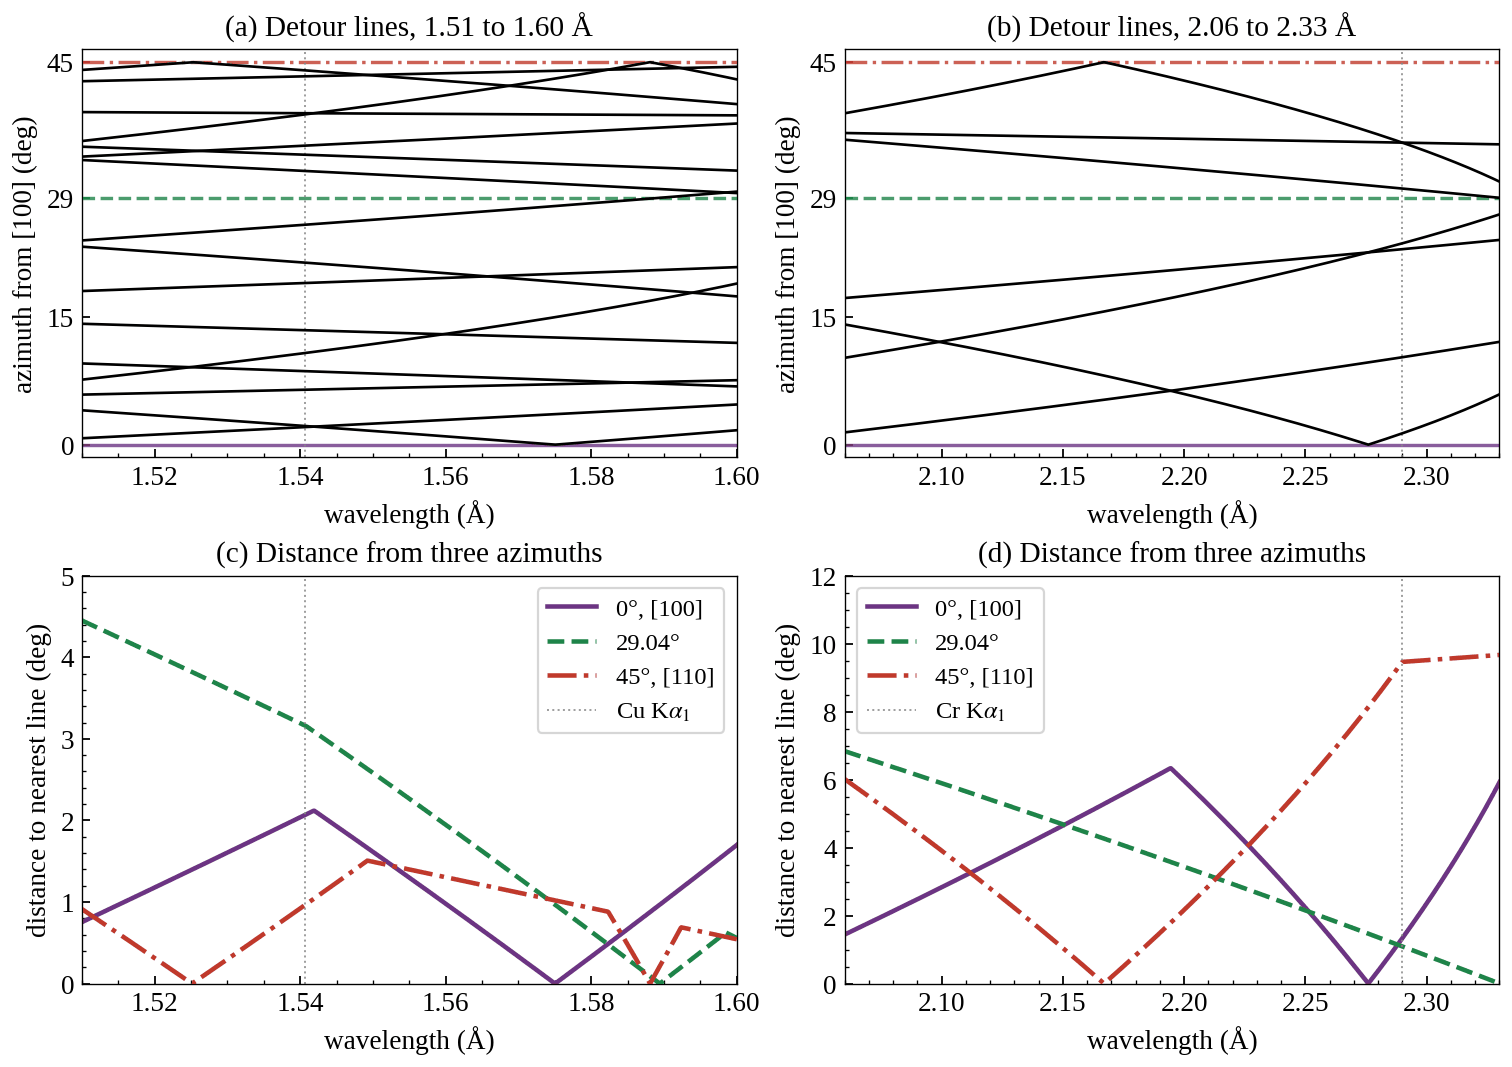

A 001 silicon wafer is measured around the forbidden 002 reflection with a tunable source. At certain azimuths a second reflection is excited as well, and its beam feeds intensity into the 002 direction. These azimuths are the black detour lines of panels (a) and (b), calculated from the diffraction geometry of an ideal crystal without refraction.

The scan runs from 2.06 to 2.33 Å. The wafer stage has three possible stops: [100], 29.04° and [110]. It may switch between stops during the scan, and the nearest detour line must always stay at least 3.6° away. Which is the smallest set of stops that meets this demand?

**A.** [100] and [110]

**B.** 29.04° and [110]

**C.** [100] and 29.04°

**D.** All three

**Answer: D**

In panel (d), follow whichever curve is highest. The lead passes from green to purple near 2.15 Å and from purple to red near 2.23 Å, so each stop is the best one somewhere. The worst moment of the scan is the lower of these two handovers, the purple–red crossing. Its height on the axis clears the demand.

**Why A fails.** The two symmetry directions cover each other's zeros, and panel (b) shows why these zeros are apart. The line that touches 45° and the line that touches 0° come from the same family of reciprocal-lattice nodes, with in-plane indices {3,1} and $l=3$ or $-1$. Such a node is excited when

$$k_\parallel p=\frac{13}{2},\qquad \lambda=\frac{a}{\sqrt{k_\parallel^2+1}},$$

where $k_\parallel$ is the surface component of the incident wavevector and $p$ the length of the node's projection on the beam azimuth, both in units of $1/a$, with $a=5.431$ Å. Along [110], $p=4/\sqrt2=2.83$, which gives $\lambda=2.167$ Å. Along [100], $p=3$, which gives 2.276 Å. The longer projection needs a smaller $k_\parallel$, hence a longer wavelength. The pair fails elsewhere, at the purple–red crossing near 2.11 Å: [110] is already approaching its zero while [100] has not yet moved far enough from another line. Only the green curve is high enough there.

**Why B fails.** This pair needs just one rotation, from 29.04° to [110], but the green curve falls steadily while the red one is still recovering from its zero. They meet near 2.21 Å, below the demand. That is close to where [100] has its peak: in panel (b), a rising and a falling line cross there, equally far from 0°.

**Why C fails.** This pair has the widest hole. Beyond about 2.23 Å the purple curve drops towards its zero, and the green curve is already too low to replace it. The hole includes Cr K$\alpha_1$, where both stops have a line within 1.5° and [110] is by far the best of the three.

The ranking depends on the demand. At 3.0°, A and B both pass, B only just, and B is then attractive for its single rotation. At 3.6°, the third stop costs no more rotations than A would: A must go from [110] to [100] and back, while D goes from 29.04° to [100] to [110].

Clearance measures tolerance to misalignment, not the intensity left between the lines. That intensity also depends on how the detour amplitudes add, so a ranking by weakest background could differ.